\section*{Solution key: critical defect density of a four-cell oxide}

\subsection*{Problem}

An oxide film of area $A$ and thickness $t_{\mathrm{ox}}$ is divided into cubic cells of edge $a_0$. It then has
\begin{equation}
N=\frac{A}{a_0^2}\quad\text{columns},\qquad n=\frac{t_{\mathrm{ox}}}{a_0}\quad\text{cells in each column},
\label{eq:geometry}
\end{equation}
and both $N$ and $n$ are whole numbers. The following premises hold throughout.
\begin{itemize}
\item A cell is either intact or defective. It is defective with probability $\lambda$, independently of all other cells.
\item The film has broken down when at least one column has all its $n$ cells defective. Paths that change from one column to another are not counted.
\item $F(\lambda)$ is the probability that the film has broken down when the defective-cell fraction has reached $\lambda$.
\item The critical fraction $\lambda_c$ is defined by $F(\lambda_c)=1-e^{-1}$, which is 63.2 per cent.
\item The critical density $N_{\mathrm{BD}}$ is the mean number of defective cells per unit film area at $\lambda=\lambda_c$. A defective cell counts once.
\end{itemize}

The statement to be examined is
\begin{equation}
\lambda_0=\left(\frac{a_0^2}{A}\right)^{a_0/t_{\mathrm{ox}}},\qquad
N_{\mathrm{BD}}=\frac{t_{\mathrm{ox}}}{a_0^3}\exp\left[-\frac{a_0}{t_{\mathrm{ox}}}\ln\frac{A}{a_0^2}\right],
\label{eq:statement}
\end{equation}
where $\lambda_0$ stands for the critical fraction.

\begin{enumerate}
\item[(a)] Find $F(\lambda)$ for two columns of two cells by listing the configurations.
\item[(b)] Find $\lambda_c$ and $N_{\mathrm{BD}}$ of this four-cell film in closed form.
\item[(c)] Remove one column, one layer, or both, and separate the effect of area from that of thickness.
\item[(d)] Solve the problem for general $N$ and $n$, and find the condition under which (\ref{eq:statement}) follows.
\item[(e)] Find a property that the four-cell film has at $\lambda_0$ without any approximation.
\item[(f)] Evaluate the result for a model flash tunnel oxide with $t_{\mathrm{ox}}=10$ nm.
\item[(g)] Determine when $N_{\mathrm{BD}}$ approaches $t_{\mathrm{ox}}/a_0^3$, and in what sense.
\end{enumerate}

\subsection*{(a) Four cells, sixteen configurations \hfill [4 marks]}

Area dependence requires a comparison between different numbers of columns, and thickness dependence a comparison between different numbers of layers. The smallest film with more than one of each has $N=2$ and $n=2$, hence four cells and $2^4=16$ configurations. They are sorted by the number $k$ of defective cells.

\begin{itemize}
\item $k=0$ or $k=1$: no column can be complete, so none of these 5 configurations has broken down.
\item $k=2$: there are 6 configurations. In 2 of them both defects lie in the same column, and these have broken down.
\item $k=3$: there are 4 configurations. The single intact cell blocks one column and the other column is complete, so all 4 have broken down.
\item $k=4$: the single configuration has broken down, with both columns complete.
\end{itemize}

A configuration with $k$ defects has probability $\lambda^k(1-\lambda)^{4-k}$. The sum over the broken-down configurations is
\begin{equation}
F=2\lambda^2(1-\lambda)^2+4\lambda^3(1-\lambda)+\lambda^4=2\lambda^2-\lambda^4 .
\label{eq:F22}
\end{equation}
This can be rewritten as
\begin{equation}
F=1-\left(1-\lambda^2\right)^2 ,
\label{eq:F22b}
\end{equation}
which displays the structure of the problem. A column is complete with probability $\lambda^2$, because its two cells must both be defective. The film survives with probability $(1-\lambda^2)^2$, because both columns must be incomplete.

\subsection*{(b) Critical point of the four-cell film \hfill [4 marks]}

Setting $F=1-e^{-1}$ in (\ref{eq:F22b}) gives $(1-\lambda_c^2)^2=e^{-1}$, so that $\lambda_c^2=1\pm e^{-1/2}$. The upper sign would make $\lambda_c$ larger than one, which a probability cannot be. Therefore
\begin{equation}
\lambda_c=\sqrt{1-e^{-1/2}}=0.6273.
\label{eq:lam22}
\end{equation}

The film contains $Nn$ cells, of which $Nn\lambda_c$ are defective on average, and its area is $Na_0^2$. Hence
\begin{equation}
N_{\mathrm{BD}}=\frac{Nn\lambda_c}{Na_0^2}=\frac{n\lambda_c}{a_0^2}=\frac{t_{\mathrm{ox}}}{a_0^3}\,\lambda_c .
\label{eq:density}
\end{equation}
This conversion holds for every $N$ and $n$. For the four-cell film it gives
\begin{equation}
N_{\mathrm{BD}}=\frac{2}{a_0^2}\sqrt{1-e^{-1/2}}=\frac{1.255}{a_0^2}.
\end{equation}
The statement (\ref{eq:statement}) with $N=n=2$ gives instead $\lambda_0=2^{-1/2}=0.7071$. The ratio $\lambda_c/\lambda_0$ is 0.8871. Part (d) explains the difference.

\subsection*{(c) Area and thickness separated \hfill [4 marks]}

A single column of $n$ cells has $F=\lambda^n$, so its critical fraction is $(1-e^{-1})^{1/n}$. Two columns of one cell have $F=1-(1-\lambda)^2$, so their critical fraction is $1-e^{-1/2}$. Together with (\ref{eq:lam22}) this gives the table, in which the last column is the value $\lambda_0=N^{-1/n}$ from (\ref{eq:statement}).

\begin{center}
\begin{tabular}{ccccc}
\hline
$N$ & $n$ & $\lambda_c$ & $N_{\mathrm{BD}}\,a_0^2$ & $\lambda_0$ \\
\hline
1 & 1 & 0.632 & 0.632 & 1 \\
2 & 1 & 0.393 & 0.393 & 1/2 \\
1 & 2 & 0.795 & 1.59 & 1 \\
2 & 2 & 0.627 & 1.25 & 0.707 \\
\hline
\end{tabular}
\end{center}

\textbf{Area.} Going from one column to two doubles the area at fixed thickness. For one layer the critical density changes by the factor
\begin{equation}
r_1=\frac{1-e^{-1/2}}{1-e^{-1}}=\frac{1}{1+e^{-1/2}}=0.622,
\label{eq:r1}
\end{equation}
where $1-e^{-1}=(1-e^{-1/2})(1+e^{-1/2})$ was used. For two layers the factor is
\begin{equation}
r_2=\sqrt{r_1}=0.789.
\label{eq:r2}
\end{equation}
The larger film needs a lower defect density because it offers one more column in which a path can be completed. The second layer weakens this area effect: the factor $r_2$ lies closer to one than $r_1$.

\textbf{Thickness.} Going from one layer to two at $N=2$ multiplies $N_{\mathrm{BD}}$ by
\begin{equation}
\frac{2\lambda_c(2,2)}{\lambda_c(2,1)}=\frac{2}{\sqrt{1-e^{-1/2}}}=3.19.
\end{equation}
This exceeds two for a simple reason. The number of cells per area doubles, and in addition the fraction of them that must be defective rises.

\subsection*{(d) General film and comparison \hfill [5 marks]}

The argument below (\ref{eq:F22b}) carries over to any size. A column is complete with probability $\lambda^n$, and the columns are independent because they share no cell. Hence
\begin{equation}
F=1-\left(1-\lambda^n\right)^N .
\label{eq:Fgen}
\end{equation}
Setting $F=1-e^{-1}$ and taking the $N$th root gives $1-\lambda_c^n=e^{-1/N}$, and so
\begin{equation}
\lambda_c=\left(1-e^{-1/N}\right)^{1/n}.
\label{eq:lamgen}
\end{equation}
All four rows of the table are contained in this formula.

To compare it with $\lambda_0=N^{-1/n}$, let $x=1/N$. For $0<s<x$ the inequalities $1-s<e^{-s}<1$ hold. Integration over $s$ from 0 to $x$ gives
\begin{equation}
x-\frac{x^2}{2}<1-e^{-x}<x .
\label{eq:ineq}
\end{equation}
Division by $x$ and extraction of the $n$th root yield
\begin{equation}
\left(1-\frac{1}{2N}\right)^{1/n}<\frac{\lambda_c}{\lambda_0}<1 .
\label{eq:bound}
\end{equation}
The lower bound tends to one as $N\to\infty$. Therefore $\lambda_c\to\lambda_0$ in ratio for a film with many columns, and insertion of $\lambda_0$ into (\ref{eq:density}) gives
\begin{equation}
N_{\mathrm{BD}}=\frac{t_{\mathrm{ox}}}{a_0^3}\,N^{-1/n}
=\frac{t_{\mathrm{ox}}}{a_0^3}\exp\left[-\frac{a_0}{t_{\mathrm{ox}}}\ln\frac{A}{a_0^2}\right].
\label{eq:NBD}
\end{equation}
This is the statement (\ref{eq:statement}). Its condition is $A\gg a_0^2$.

For the four-cell film the lower bound in (\ref{eq:bound}) is $\sqrt{3/4}=0.8660$, and the ratio 0.8871 found in part (b) lies between this bound and one.

The comparison also shows which feature survives in the small film. Equation (\ref{eq:lamgen}) implies
\begin{equation}
\lambda_c(N,n)=\left[\lambda_c(N,1)\right]^{1/n}
\label{eq:root}
\end{equation}
for every $N$. The exponent $1/n=a_0/t_{\mathrm{ox}}$ of the general statement is thus already present, without approximation, in the step from (\ref{eq:r1}) to (\ref{eq:r2}). What requires many columns is the replacement of $1-e^{-1/N}$ by $1/N$.

The exact critical fraction $\lambda_c$ from (\ref{eq:lamgen}) is compared with $\lambda_0=N^{-1/n}$ in the figure, as a function of the number of columns $N$ for films of 2 and 10 layers; the lines join the values at whole $N$. For both thicknesses $\lambda_c$ lies visibly below $\lambda_0$ when there are only a few columns, and the two curves merge as $N$ grows. At every $N$ the thicker film has the higher $\lambda_c$.

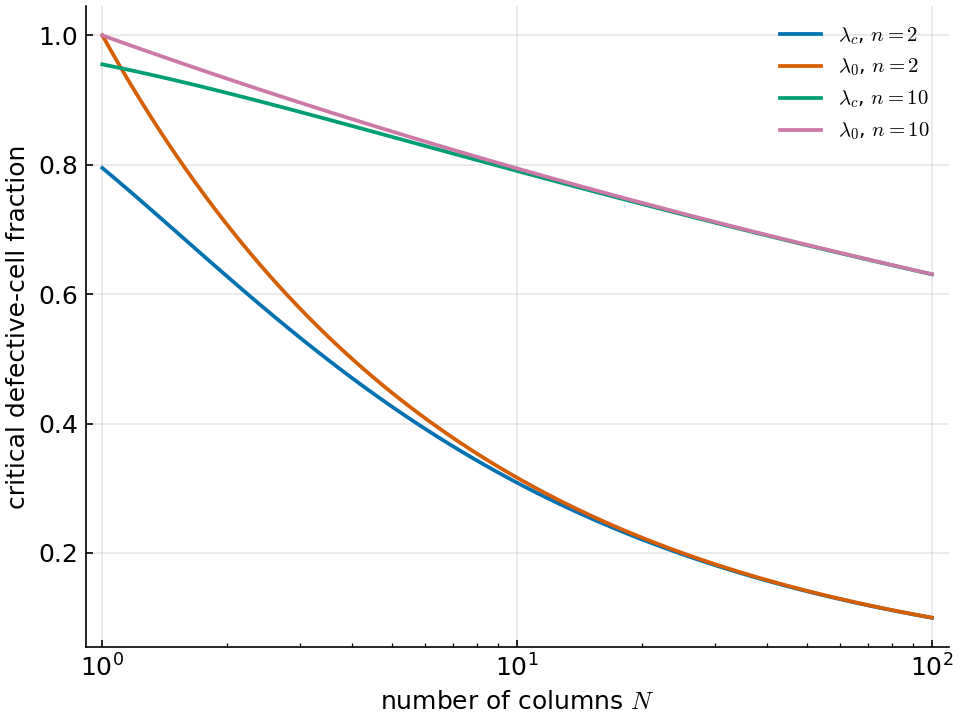

\subsection*{(e) What holds at $\lambda_0$ without approximation \hfill [3 marks]}

Let $m$ be the number of complete columns. In the four-cell film the broken-down configurations with $k=2$ and $k=3$ have $m=1$, and the one with $k=4$ has $m=2$. The mean is
\begin{equation}
\langle m\rangle=2\lambda^2(1-\lambda)^2+4\lambda^3(1-\lambda)+2\lambda^4=2\lambda^2 .
\end{equation}
It equals one at $\lambda=2^{-1/2}$, which is $\lambda_0$. In general $\langle m\rangle=N\lambda^n$, since each of the $N$ columns contributes its probability $\lambda^n$ of being complete. The condition $\langle m\rangle=1$ gives $\lambda=N^{-1/n}$ for every $N$ and $n$.

The fraction $\lambda_0$ therefore marks the point at which the film contains one complete column on average. The failure probability at that point is
\begin{equation}
F(\lambda_0)=1-\left(1-\frac1N\right)^N .
\end{equation}
It is $3/4$ for the four-cell film and tends to $1-e^{-1}$ as $N\to\infty$. The two definitions of the critical point merge in this limit.

\subsection*{(f) Model of a flash tunnel oxide \hfill [4 marks]}

Take an SiO$_2$ tunnel oxide of thickness 10 nm under a square gate of side 100 nm. The cell edge is an assumed model parameter, $a_0=1$ nm, and the numbers below are results of this model. From (\ref{eq:geometry}),
\begin{equation}
N=10000,\qquad n=10,\qquad \frac{a_0}{t_{\mathrm{ox}}}\ln\frac{A}{a_0^2}=0.921.
\end{equation}
Equation (\ref{eq:NBD}) then gives
\begin{equation}
\lambda_0=0.398,\qquad N_{\mathrm{BD}}=3.98\ \mathrm{nm}^{-2},
\end{equation}
while the prefactor is $t_{\mathrm{ox}}/a_0^3=10.0\ \mathrm{nm}^{-2}$. The closed form (\ref{eq:lamgen}) lies below $\lambda_0$ by 5.0 parts per million. The large-$N$ step that mattered for two columns has little effect here.

Now let 1000 such memory cells form an array that counts as failed when its first tunnel oxide has broken down. The array is a film of $K=1000$ times the area, so (\ref{eq:NBD}) multiplies the critical density by
\begin{equation}
K^{-a_0/t_{\mathrm{ox}}}=0.501,
\end{equation}
and the array reaches $F=1-e^{-1}$ at 2.00 nm$^{-2}$. This is the same mechanism as in part (c), where a second column lowered the critical density by the factor $r_2$.

\subsection*{(g) The thick-film limit \hfill [4 marks]}

Define
\begin{equation}
u=\frac{a_0}{t_{\mathrm{ox}}}\ln\frac{A}{a_0^2},\qquad\text{so that}\qquad
\frac{N_{\mathrm{BD}}}{t_{\mathrm{ox}}/a_0^3}=e^{-u}.
\end{equation}
For $N>1$ the exponent $u$ is positive, and $e^{-u}$ is close to one if and only if $u\ll1$. The condition for $N_{\mathrm{BD}}\approx t_{\mathrm{ox}}/a_0^3$ is therefore
\begin{equation}
t_{\mathrm{ox}}\gg a_0\ln\frac{A}{a_0^2}.
\label{eq:thick}
\end{equation}
The approach is one of ratios. The difference behaves otherwise: at fixed area,
\begin{equation}
\frac{t_{\mathrm{ox}}}{a_0^3}-N_{\mathrm{BD}}=\frac{n}{a_0^2}\left(1-e^{-(\ln N)/n}\right)\longrightarrow\frac{\ln N}{a_0^2}\qquad(n\to\infty).
\label{eq:deficit}
\end{equation}
An area-dependent term of fixed size remains, and it loses weight because the leading term grows in proportion to $t_{\mathrm{ox}}$. The table shows both behaviours for the gate area and cell edge of part (f).

\begin{center}
\begin{tabular}{cccc}
\hline
$t_{\mathrm{ox}}$ (nm) & $u$ & $N_{\mathrm{BD}}\,a_0^3/t_{\mathrm{ox}}$ & $t_{\mathrm{ox}}/a_0^3-N_{\mathrm{BD}}$ (nm$^{-2}$) \\
\hline
10 & 0.921 & 0.398 & 6.02 \\
100 & 0.0921 & 0.912 & 8.80 \\
1000 & 0.00921 & 0.991 & 9.17 \\
\hline
\end{tabular}
\end{center}

The limiting difference from (\ref{eq:deficit}) is 9.21 nm$^{-2}$. For the ratio to fall short of one by no more than 0.1, the thickness must be at least
\begin{equation}
t_{\min}=\frac{a_0\ln(A/a_0^2)}{-\ln(1-0.1)}=87.4\ \mathrm{nm}.
\end{equation}
The model tunnel oxide is thinner than this, so the exponential factor must be kept.

The local sensitivities follow from the logarithm of (\ref{eq:NBD}):
\begin{equation}
\frac{\partial\ln N_{\mathrm{BD}}}{\partial\ln A}=-\frac{a_0}{t_{\mathrm{ox}}},\qquad
\frac{\partial\ln N_{\mathrm{BD}}}{\partial\ln t_{\mathrm{ox}}}=1+\frac{a_0}{t_{\mathrm{ox}}}\ln\frac{A}{a_0^2}.
\end{equation}
For the model tunnel oxide they are $-1/10$ and 1.92. A relative change of thickness thus alters the critical density more strongly than an equal relative change of area, and in the opposite direction.

\subsection*{Summary of the comparison}

The four-cell film gives $\lambda_c=\sqrt{1-e^{-1/2}}$, and the general statement gives $2^{-1/2}$ for the same film. Both contain the exponent $a_0/t_{\mathrm{ox}}=1/2$. They differ in its base, $1-e^{-1/N}$ against $1/N$, and the ratio of these bases tends to one for $A\gg a_0^2$. Under that condition the critical density is (\ref{eq:NBD}), and it approaches $t_{\mathrm{ox}}/a_0^3$ in ratio when (\ref{eq:thick}) is also satisfied.